# Lorentz covariance of Coulomb-gauge QED, up to a moving hydrogen atom

**Conventions.** $\hbar=c=1$ until the last numbers, Heaviside–Lorentz units, metric $(+,-,-,-)$, $\alpha=e^2/4\pi$. The matrices are $\boldsymbol\alpha$, $\gamma^0$ and $\boldsymbol\Sigma$, with $\alpha_i\alpha_j=\delta_{ij}+i\epsilon_{ijk}\Sigma_k$; $\boldsymbol\beta$ is a small velocity. One Dirac field $\psi$ of charge $q$ is written out. Further fields add their own terms to the charge, current, energy and momentum densities.

The gauge condition is $\nabla\cdot\mathbf A=0$, and

$$\mathbf E=-\partial_t\mathbf A-\nabla\phi,\quad \mathbf B=\nabla\times\mathbf A,\quad \nabla^2\phi=-\rho,\quad \rho=q\psi^\dagger\psi,\quad \mathbf j=q\psi^\dagger\boldsymbol\alpha\psi .$$

At equal times $\{\psi_a(\mathbf x),\psi_b^\dagger(\mathbf y)\}=\delta_{ab}\,\delta(\mathbf x-\mathbf y)$ and $[E_i(\mathbf x),A_j(\mathbf y)]=i\delta^\perp_{ij}(\mathbf x-\mathbf y)$. The kernel $\delta^\perp$ projects on the transverse part, $\mathcal P^\perp\mathbf V=\mathbf V-\nabla\nabla^{-2}\nabla\cdot\mathbf V$, where $\nabla^{-2}s(\mathbf x)=-\int d^3y\,s(\mathbf y)/4\pi|\mathbf x-\mathbf y|$.

With $\boldsymbol\pi=-i\nabla-q\mathbf A$ and $h=\boldsymbol\alpha\cdot\boldsymbol\pi+\gamma^0m$, the densities of energy and momentum are

$$T^{00}=\tfrac12(\psi^\dagger h\psi+\text{h.c.})+\tfrac12(\mathbf E^2+\mathbf B^2),$$
$$T^{0k}=\tfrac12(\psi^\dagger\pi_k\psi+\text{h.c.})+\tfrac14(\nabla\times\psi^\dagger\boldsymbol\Sigma\psi)_k+(\mathbf E\times\mathbf B)_k .$$

Their integrals are $H$ and $\mathbf P$, with $i[H,F]=\partial_tF$ and $i[\mathbf P,F]=-\nabla F$ for a local field $F$. The boost generator is

$$\mathbf K=\int d^3x\,(t\,T^{0i}-x^iT^{00})\,\mathbf e_i=t\mathbf P-\mathbf N,\qquad \mathbf N=\int d^3x\,\mathbf x\,T^{00}.$$

**Premises.** Surface terms at infinity are dropped. Field products at one point are handled formally with the canonical rules, without regularisation.

## Problem 1. How does the vector potential respond to a boost?

Find $\delta\mathbf A=i[-\boldsymbol\beta\cdot\mathbf K,\mathbf A]$.

**Solution.** In $\boldsymbol\beta\cdot\mathbf N$ the factor that fails to commute with $\mathbf A$ is $\mathbf E$, so

$$i[\boldsymbol\beta\cdot\mathbf N,\mathbf A]=-\mathcal P^\perp\big[(\boldsymbol\beta\cdot\mathbf x)\mathbf E\big]=-(\boldsymbol\beta\cdot\mathbf x)\mathbf E+\nabla\chi,\qquad \nabla^2\chi=\nabla\cdot[(\boldsymbol\beta\cdot\mathbf x)\mathbf E].$$

Insert $\mathbf E=-\partial_t\mathbf A-\nabla\phi$ and use $(\boldsymbol\beta\cdot\mathbf x)\nabla\phi=\nabla[(\boldsymbol\beta\cdot\mathbf x)\phi]-\boldsymbol\beta\phi$. With $\Lambda=\chi+(\boldsymbol\beta\cdot\mathbf x)\phi$ this becomes $(\boldsymbol\beta\cdot\mathbf x)\partial_t\mathbf A-\boldsymbol\beta\phi+\nabla\Lambda$. The term $-t\boldsymbol\beta\cdot\mathbf P$ adds a translation:

$$\delta\mathbf A=\big[(\boldsymbol\beta\cdot\mathbf x)\partial_t+t\,\boldsymbol\beta\cdot\nabla\big]\mathbf A-\boldsymbol\beta\phi+\nabla\Lambda .$$

For the Laplacian of $\Lambda$, Gauss's law gives

$$\nabla^2\Lambda=\boldsymbol\beta\cdot\mathbf E+(\boldsymbol\beta\cdot\mathbf x)\rho+2\boldsymbol\beta\cdot\nabla\phi-(\boldsymbol\beta\cdot\mathbf x)\rho=\boldsymbol\beta\cdot\nabla\phi-\boldsymbol\beta\cdot\partial_t\mathbf A .$$

The terms before $\nabla\Lambda$ are the change of a four-vector field seen from a frame with velocity $\boldsymbol\beta$, where $\mathbf x'=\mathbf x-\boldsymbol\beta t$, $t'=t-\boldsymbol\beta\cdot\mathbf x$ and $\mathbf A'(x')=\mathbf A(x)-\boldsymbol\beta\phi(x)$. Their divergence is $\boldsymbol\beta\cdot\partial_t\mathbf A-\boldsymbol\beta\cdot\nabla\phi$, which $\nabla^2\Lambda$ cancels. The gradient therefore restores the Coulomb gauge in the new frame.

## Problem 2. Does the electron field receive the matching phase?

Find $\delta\psi=i[-\boldsymbol\beta\cdot\mathbf K,\psi]$.

**Solution.** Integrated with a weight $f(\mathbf x)$, the matter energy is $\int\psi^\dagger\tfrac12\{f,h\}\psi$, and

$$\tfrac12\{f,h\}=fh-\tfrac i2\,\boldsymbol\alpha\cdot\nabla f .$$

For $f=\boldsymbol\beta\cdot\mathbf x$ the matter part thus contributes $-i(\boldsymbol\beta\cdot\mathbf x)h\psi-\tfrac12\boldsymbol\alpha\cdot\boldsymbol\beta\,\psi$.

The field energy also acts on $\psi$, because $\mathbf E$ contains $-\nabla\phi$ and $[\phi(\mathbf x),\psi(\mathbf y)]=-q\,\psi(\mathbf y)/4\pi|\mathbf x-\mathbf y|$. An integration by parts turns its contribution into $\tfrac{iq}2\{\chi,\psi\}$, with the $\chi$ of Problem 1. For the weight $f=1$ the same steps give $-\phi$ in place of $\chi$, hence the equation of motion

$$\partial_t\psi=-ih\psi-\tfrac{iq}2\{\phi,\psi\}.$$

Replace $\chi$ by $\Lambda-(\boldsymbol\beta\cdot\mathbf x)\phi$ and add the translation:

$$\delta\psi=\big[(\boldsymbol\beta\cdot\mathbf x)\partial_t+t\,\boldsymbol\beta\cdot\nabla\big]\psi-\tfrac12\boldsymbol\alpha\cdot\boldsymbol\beta\,\psi+\tfrac{iq}2\{\Lambda,\psi\}.$$

The first two terms are the boost of a Dirac spinor. The last is the infinitesimal gauge transformation that belongs to $\mathbf A\to\mathbf A+\nabla\Lambda$. Since $\Lambda$ is an operator built from $\phi$ and $\partial_t\mathbf A$, the phase appears in symmetrised form.

## Problem 3. What is the energy-density commutator of the matter part?

For weights $f$ and $g$, set $\mathbf w=f\nabla g-g\nabla f$. Evaluate the commutator of $\int\psi^\dagger\tfrac12\{f,h\}\psi$ with $\int\psi^\dagger\tfrac12\{g,h\}\psi$.

**Solution.** The commutator of two bilinears is the bilinear of the one-particle commutator. Write $a=\boldsymbol\alpha\cdot\nabla f$ and $b=\boldsymbol\alpha\cdot\nabla g$. From $hf=fh-ia$ and $hg=gh-ib$,

$$\big[\tfrac12\{f,h\},\tfrac12\{g,h\}\big]=-\tfrac i2f\{h,b\}+\tfrac i2g\{h,a\}-\tfrac14[a,b].$$

The mass term drops out because $\gamma^0$ anticommutes with $\boldsymbol\alpha$. A gradient has no curl, so $\{h,b\}=\{\pi_k,\partial_kg\}$, and likewise for $a$. Moving $f$ and $g$ inside the anticommutators produces two terms in $\nabla f\cdot\nabla g$ that cancel. The result is

$$\big[\tfrac12\{f,h\},\tfrac12\{g,h\}\big]=-i\Big(\tfrac12\{w_k,\pi_k\}+\tfrac12\boldsymbol\Sigma\cdot(\nabla f\times\nabla g)\Big).$$

Since $\nabla\times\mathbf w=2\nabla f\times\nabla g$, the spin term is the curl term of $T^{0k}$ after an integration by parts. The commutator equals $-i\int w_kT^{0k}_{\rm matter}$.

## Problem 4. Does the Schwinger condition hold with the field included?

Show that $[T^{00}(\mathbf x),T^{00}(\mathbf y)]=-i\big(T^{0k}(\mathbf x)+T^{0k}(\mathbf y)\big)\partial_k\delta(\mathbf x-\mathbf y)$, where $\partial_k$ acts on $\mathbf x$.

**Solution.** Multiplied by $f(\mathbf x)g(\mathbf y)$ and integrated, the claim reads

$$\Big[\int fT^{00},\int gT^{00}\Big]=-i\int w_kT^{0k}.$$

*Field with field.* The gradient part of $\delta^\perp$ disappears under a curl, so $[E_i(\mathbf x),B_j(\mathbf y)]=i\epsilon_{jki}\,\partial^y_k\delta(\mathbf x-\mathbf y)$. The components of $\mathbf E$ commute with each other. Therefore the commutator of the two field energies is

$$i\int\big[f\,\mathbf E\cdot\nabla\times(g\mathbf B)-g\,\mathbf E\cdot\nabla\times(f\mathbf B)\big]=i\int\mathbf E\cdot(\mathbf w\times\mathbf B)=-i\int\mathbf w\cdot(\mathbf E\times\mathbf B).$$

*Field with matter.* The transverse part of $\mathbf E$ meets the $\mathbf A$ inside $h$ and gives $-i\mathcal P^\perp(g\mathbf j)$. The longitudinal part is $\nabla\nabla^{-2}\rho$. Charge conservation in the form $[\rho,\int g\,T^{00}_{\rm matter}]=-i\nabla\cdot(g\mathbf j)$ makes it supply the missing longitudinal piece. The sum is local:

$$\Big[\mathbf E,\int g\,T^{00}_{\rm matter}\Big]=-ig\,\mathbf j .$$

The cross terms are then $-i\int fg\,\mathbf E\cdot\mathbf j$ minus the same expression with $f$ and $g$ exchanged, which is zero. Together with Problem 3 this proves the condition. The instantaneous Coulomb field is needed for it: without the longitudinal part the cross commutator would remain nonlocal.

## Problem 5. Does the algebra close, and what energy does a moving state have?

**Solution.** Choose weights in the integrated condition.

- $f=1$, $g=x_j$ gives $[H,N_j]=-iP_j$. Hence $[K_j,H]=-iP_j$, and $d\mathbf K/dt=\mathbf P+i[H,\mathbf K]=0$.
- $f=x_i$, $g=x_j$ gives $[N_i,N_j]=-i\int(x_iT^{0j}-x_jT^{0i})$. Hence $[K_i,K_j]=-i\epsilon_{ijk}J_k$, with $\mathbf J=\int\mathbf x\times\mathbf T$ and $(\mathbf T)_k=T^{0k}$.
- Translation of $T^{00}$ gives $[K_i,P_j]=-i\delta_{ij}H$.

The commutators with $\mathbf J$ state that $H$ is a scalar and that $\mathbf P$, $\mathbf K$ and $\mathbf J$ are vectors; those among $H$ and $\mathbf P$ vanish. The Poincaré algebra is closed.

Now let $|M\rangle$ be a state with $\mathbf P=0$ and rest energy $M$, and let $U=e^{-i\eta K_n}$ boost it along a unit vector $\mathbf n$. The first and third relations give $dH/d\eta=P_n$ and $dP_n/d\eta=H$ for the transformed operators. So

$$U^\dagger HU=H\cosh\eta+P_n\sinh\eta .$$

The boosted state has energy $M\cosh\eta$, momentum $M\sinh\eta$ and velocity $v=\tanh\eta$. To second order in $v$,

$$E=M+\tfrac12Mv^2 .$$

The $M$ in the kinetic term is the full rest energy, binding included.

## Problem 6. Which interaction do transverse photons add between two slow charges?

**Solution.** A slow particle couples through $-q_a\mathbf p_a\cdot\mathbf A(\mathbf r_a)/m_a$. In second order one particle emits a photon and the other absorbs it. There are two time orderings. Each carries $1/2k$ from the field normalisation and $-1/k$ from the energy denominator, if changes of the particles' energy are dropped against $k$. With $\mathbf r=\mathbf r_1-\mathbf r_2$,

$$V_\perp=-\frac{q_1q_2}{m_1m_2}\,p_{1i}D_{ij}(\mathbf r)\,p_{2j},\qquad D_{ij}=\int\!\frac{d^3k}{(2\pi)^3}\,\frac{\delta_{ij}-\hat k_i\hat k_j}{k^2}\,e^{i\mathbf k\cdot\mathbf r}.$$

Let $u=\hat{\mathbf k}\cdot\hat{\mathbf r}$ and $s=kr$. The integral over $s$ is done with a convergence factor,

$$\int_0^\infty ds\,e^{-\varepsilon s}\cos(su)=\frac{\varepsilon}{\varepsilon^2+u^2}\to\pi\delta(u).$$

Along $\hat{\mathbf r}$ the angular weight is $1-u^2$, and across it, after averaging over the azimuth, $\tfrac12(1+u^2)$. The two components are $1/4\pi r$ and $1/8\pi r$, that is

$$D_{ij}=\frac{\delta_{ij}+\hat r_i\hat r_j}{8\pi r}.$$

For charges $\mp e$ one has $q_1q_2=-4\pi\alpha$, and

$$V_\perp=\frac{\alpha}{2m_1m_2}\,p_{1i}\,\frac{\delta_{ij}+\hat r_i\hat r_j}{r}\,p_{2j}.$$

## Problem 7. Total energy of a moving hydrogen atom to order $v^2/c^2$

The atom is in its 1s state with total momentum $\mathbf P=P\mathbf n$. The proton is modelled as a point Dirac particle. Self-energies are absorbed in the masses $m_1$ (electron) and $m_2$ (proton). Verify from the constituents that the binding energy enters the inertia as Problem 5 demands.

**Solution.** Set $M_0=m_1+m_2$, $\mu=m_1m_2/M_0$, $\mathbf p_1=(m_1/M_0)\mathbf P+\mathbf p$ and $\mathbf p_2=(m_2/M_0)\mathbf P-\mathbf p$. In leading order the energy is $M_0-B+P^2/2M_0$ with $B=\mu\alpha^2/2$.

At the next order, two terms contain $P^2$ together with the internal motion:

1. The kinetic correction $-\sum_ap_a^4/8m_a^3$ gives $-\dfrac{P^2}{4\mu M_0^2}\big[p^2+2(\mathbf n\cdot\mathbf p)^2\big]$.
2. The exchange $V_\perp$ gives $+\dfrac{\alpha P^2}{2M_0^2}\,\dfrac{1+(\mathbf n\cdot\hat{\mathbf r})^2}{r}$.

Terms linear in $\mathbf P$, spin–orbit ones included, are odd under $\mathbf r\to-\mathbf r$, $\mathbf p\to-\mathbf p$, so their mean vanishes in the 1s state. The Darwin and spin–spin terms do not contain $\mathbf P$; they shift the rest energy at order $\alpha^4$, which is left out of $M$ here.

In an eigenstate the mean of $i[H_{\rm rel},r_ip_j]$ is zero, where $H_{\rm rel}=p^2/2\mu-\alpha/r$. This is the tensor virial theorem

$$\frac{\langle p_ip_j\rangle}{\mu}=\alpha\Big\langle\frac{\hat r_i\hat r_j}{r}\Big\rangle .$$

It cancels the direction-dependent parts of the two terms against each other. Its trace gives $\langle p^2\rangle/2\mu=B$ and $\alpha\langle1/r\rangle=2B$. What remains is

$$\frac{P^2}{M_0^2}\Big(-\frac B2+B\Big)=\frac{BP^2}{2M_0^2}.$$

To first order in $B$ the energy is therefore

$$E=M_0-B+\frac{P^2}{2M_0}+\frac{BP^2}{2M_0^2}=M+\frac{P^2}{2M},\qquad M=M_0-B .$$

The velocity is $v=\partial E/\partial P=P/M$. With $c$ restored,

$$\boxed{E=\big[(m_1+m_2)c^2-B\big]\Big(1+\frac{v^2}{2c^2}\Big),\qquad B=\tfrac12\mu c^2\alpha^2 .}$$

This agrees with the boost algebra. The kinetic correction by itself would give $-\tfrac56BP^2/M_0^2$ for the 1s state instead of $+\tfrac12BP^2/M_0^2$. Transverse exchange supplies the difference, so the Coulomb interaction and the particles' kinetic energies do not suffice for covariance.

**Numbers** for $v=$ 10 km/s:

| Quantity | Value |
|---|---|
| Binding energy $B$ | 13.6 eV |
| Rest energy $Mc^2$ | 939 MeV |
| Kinetic energy $\tfrac12Mv^2$ | 0.522 eV |
| Share of the binding in it, $-Bv^2/2c^2$ | −7.57 × 10⁻⁹ eV |
| Next term of the expansion, $\tfrac38Mv^4/c^2$ | 4.36 × 10⁻¹⁰ eV |

At this speed the binding share of the $v^2$ term is larger in magnitude than the whole $v^4$ term.

The plot below shows the magnitudes of these two contributions against the speed of the atom, with $B$ fixed at 13.6 eV and $Mc^2$ at 939 MeV. They are equal at $v=$ 41.7 km/s; above this speed the $v^4$ term is the larger one.

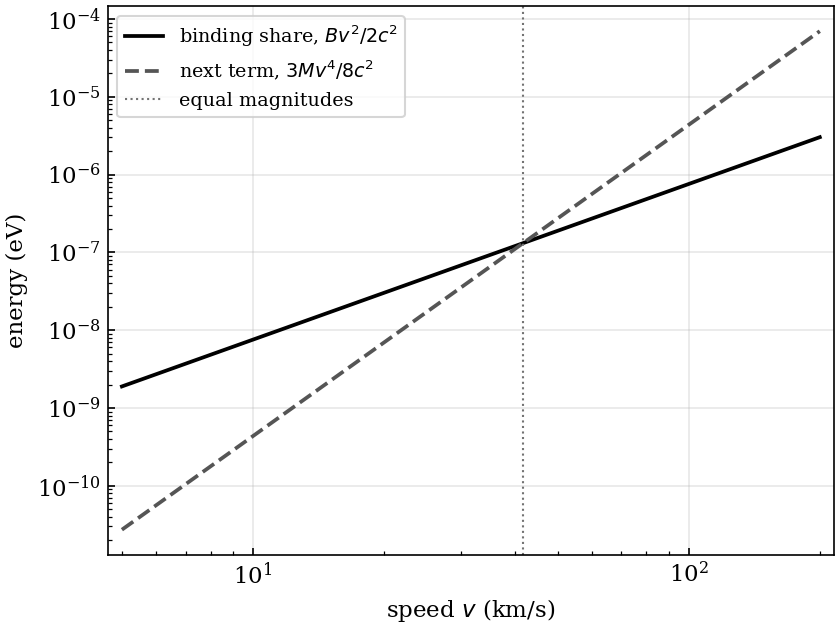

